Reading a phonon from a retarded interaction

The model and the data

Take a Hubbard–Holstein model for one electron band of a cuprate coupled to a dispersionless optical phonon:

H = H_hop + Σᵢ [V nᵢ↑nᵢ↓ + ω₀ bᵢ†bᵢ + λNᵢ(bᵢ + bᵢ†)].

H_hop contains the hopping and the chemical potential, Nᵢ = nᵢ↑ + nᵢ↓ counts the electrons on site i, and bᵢ† creates a phonon of energy ω₀ > 0. The substitution b → −b reverses the sign of λ, so choose λ > 0. Set ħ = 1 and β = 1/(k_B T). The bosonic Matsubara frequencies are νₘ = 2πm/β, with integer m.

Suppose a downfolding calculation at T = 100 K delivers the on-site interaction Uₘ = U(iνₘ) that remains once the phonons are eliminated. These values are made for the exercise, so what follows from them belongs to the model:

ν₀ = 0: U₀ = 2.255 eV
ν₁ = 54.1 meV: U₁ = 2.453 eV
ν₂ = 108.3 meV: U₂ = 2.632 eV
ν₄ = 216.6 meV: U₄ = 2.746 eV

Each value has an independent error of standard deviation σ = 2 meV, rounding included, and the frequencies are taken as error-free. Your task is to find V, ω₀ and λ with their errors. At each prompt, answer before reading on.

Step 1. Integrate out the phonon

Predict: does the phonon raise or lower the repulsion, and at which frequency is its effect largest?

H_hop contains no phonon operator, so each site's phonon can be integrated out separately. In the coherent-state path integral its action is

S_b = ∫₀^β dτ [b*(∂/∂τ + ω₀)b + λN(b + b*)].

Expand b(τ) = β^(−1/2) Σₘ bₘ exp(−iνₘτ), and N(τ) likewise. With zₘ = ω₀ − iνₘ,

S_b = Σₘ [zₘ bₘ*bₘ + λ(bₘ*Nₘ + N₋ₘbₘ)]
= Σₘ [zₘ(bₘ* + λN₋ₘ/zₘ)(bₘ + λNₘ/zₘ) − λ²N₋ₘNₘ/zₘ].

The Gaussian integral converges because Re zₘ > 0, and it gives a factor independent of N. In the remaining term N₋ₘNₘ is even in m, so 1/zₘ can be replaced by its even part, ω₀/(νₘ² + ω₀²).

For Grassmann fields n↑² = n↓² = 0, so the Hubbard term equals ½VN². Together the two terms give

S_int = ½ ∫₀^β dτ ∫₀^β dτ′ N(τ) U(τ − τ′) N(τ′),

U(iν) = V − 2λ²ω₀/(ν² + ω₀²),   (1)

where U(τ) = (1/β) Σₘ U(iνₘ) exp(−iνₘτ). For 0 ≤ τ < β this is

U(τ) = Vδ(τ) − λ² cosh[ω₀(β/2 − τ)]/sinh(βω₀/2).

The phonon adds an attraction between different times. It lowers U(iν) most at ν = 0, by A = 2λ²/ω₀, and U(iν) tends to V as ν → ∞.

To check this expression for A, switch off the hopping. Displacing the oscillator at fixed N lowers the ground energy E(N) by λ²N²/ω₀, so E(2) − 2E(1) + E(0) = V − A.

Step 2. Find the spectrum

Predict: where on the real frequency axis does U have an imaginary part?

Replacing iν by ω + i0 in (1) gives the retarded function

U(ω) = V + λ²[1/(ω − ω₀ + i0) − 1/(ω + ω₀ + i0)].

For ω > 0 its spectral weight B(ω) = −Im U(ω)/π is λ²δ(ω − ω₀). Independent modes with energies ωₖ > 0 and real couplings λₖ add their contributions. Then B(ω) = Σₖ λₖ²δ(ω − ωₖ) is non-negative for ω > 0, and

U(iν) = V − 2∫₀^∞ dω B(ω) ω/(ν² + ω²),

U(0) = V − 2∫₀^∞ dω B(ω)/ω.   (2)

Hence U(iν) rises with ν > 0, as the data do.

Step 3. Invert

Predict: which combination of U₀, U₁ and U₄ is free of both V and λ?

Differences remove V. With r = (ω₀/ν₁)², equation (1) gives

Dₘ = Uₘ − U₀ = A m²/(m² + r).   (3)

A ratio of differences then removes A. Write p = D₁ and q = D₄, so that

q/p = 16(1 + r)/(16 + r).

This ratio rises monotonically from 1 to 16 as r runs from 0 to ∞. A solution with positive A and r therefore exists, and is unique, when 0 < p < q < 16p. With Δ = 16p − q it is

r = 16(q − p)/Δ,  A = 15pq/Δ,

ω₀ = ν₁√r,  V = U₀ + A,  λ = √(Aω₀/2).   (4)

The data give p = 198 meV and q = 491 meV, which meet the condition. They yield r = 1.75 and A = 545 meV.

Step 4. Carry the errors through

Predict: can p and q be treated as having independent errors?

They cannot, because both contain U₀: δp = δU₁ − δU₀ and δq = δU₄ − δU₀. To first order in the errors, differentiating (4) gives

δA = a₁δp + a₄δq,
a₁ = −15q²/Δ² = −(1 + r)²/15,
a₄ = 15·16p²/Δ² = (16 + r)²/(15·16),

δω₀ = κ(p δq − q δp),  κ = 15ω₀/[2(q − p)Δ],

δV = δU₀ + δA,  δλ/λ = ½(δA/A + δω₀/ω₀).

Collecting terms gives the weights of the independent errors (δU₀, δU₁, δU₄):

δA: (−a₁ − a₄, a₁, a₄) = (-0.808, -0.505, 1.313)
δV: (1 − a₁ − a₄, a₁, a₄) = (0.192, -0.505, 1.313)
δω₀: κ(q − p, −q, p) = (0.201, -0.336, 0.136)
δλ: (0.092, -0.393, 0.301)

The last row is ½λ/A times the first plus ½λ/ω₀ times the third. Each standard deviation is σ times the square root of the sum of the squared weights in its row. The inferred parameters are

V = (2.800 ± 0.003) eV,
ω₀ = (71.7 ± 0.8) meV,
λ = (139.7 ± 1.0) meV.

The weights for V sum to 1 and those of the other rows to 0. A common offset in the data therefore shifts V and leaves ω₀ and λ unchanged.

Predict: what is the error of the static interaction V − A?

Adding the errors of V and A in quadrature would give 4.3 meV. But V − A = U₀, so its error is σ. The difference arises because the errors of V and A are correlated, with coefficient 0.79.

Step 5. Test the unused value

Predict: can U₂ be forecast directly from p and q?

By (3), 1/Dₘ is linear in 1/m². Since 1/4 = (1/5)·1 + (4/5)·(1/16),

1/D₂ = 1/(5p) + 4/(5q).

The forecast is U₀ + D₂ = 2.6339 eV. Its weights for δU₁ and δU₄ are w₁ = D₂²/(5p²) and w₄ = 4D₂²/(5q²), and its weight for δU₀ is 1 − w₁ − w₄. Including the error of U₂ itself, the residual has standard deviation

σ√[1 + (1 − w₁ − w₄)² + w₁² + w₄²] = 2.7 meV.

The datum minus the forecast is -1.9 meV. This lies within one standard deviation, so the data are consistent with a single mode.

Step 6. Allow for hidden modes

Predict: if several modes screen the interaction, does (4) return a V that is too large or too small?

Let the bare interaction be V_true, and define Aₖ = 2λₖ²/ωₖ and rₖ = (ωₖ/ν₁)². For error-free data, (2) gives V_true = U₀ + Σₖ Aₖ, while

p = Σₖ Aₖ/(1 + rₖ),  q = Σₖ 16Aₖ/(16 + rₖ).

Each mode's contributions obey 0 < p < q < 16p, so the sums do too, and (4) still returns some r, A and V. With a₁ and a₄ evaluated at that r, partial fractions give, for any s ≥ 0,

1 − a₁/(1 + s) − 16a₄/(16 + s) = (s − r)²/[(1 + s)(16 + s)].

Setting s = r and multiplying by A shows that A = a₁p + a₄q. Setting s = rₖ, multiplying by Aₖ and summing then gives

V_true − V = Σₖ Aₖ(rₖ − r)²/[(1 + rₖ)(16 + rₖ)] ≥ 0.

Because the spectral weight is non-negative, the inferred V is a lower bound on V_true.

To see how large the gap can be, add to the fitted model a mode with assumed energy ωₕ = 5 eV and assumed strength Aₕ = 0.5 eV, and raise the bare interaction by Aₕ. Each Uₘ changes by Aₕνₘ²/(νₘ² + ωₕ²). The largest change among the four values is 0.94 meV, less than σ. These changes vanish as ωₕ → ∞ at any fixed Aₕ, so the data set no upper bound on V_true. The inferred V is the interaction already screened by any modes far above ν₄.

The two curves of U(iν), for the fitted mode alone and with the hidden mode added (ωₕ = 5 eV, Aₕ = 0.5 eV), pass through the data together and separate only well above ν₄. Both tend to U₀ = 2.255 eV as ν → 0, which lies off the logarithmic axis. The single-mode curve levels off at the inferred V = 2.800 eV, while the other rises again around ν = ωₕ and approaches V_true = V + Aₕ = 3.300 eV.

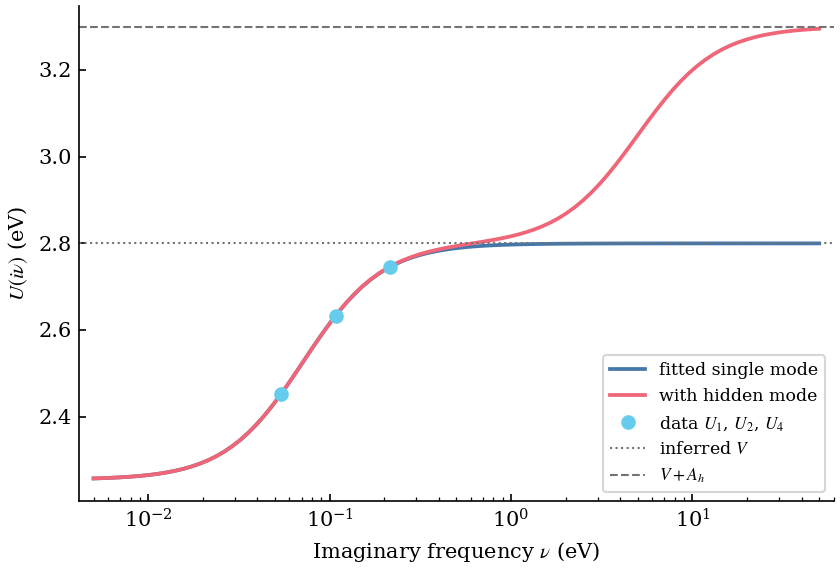

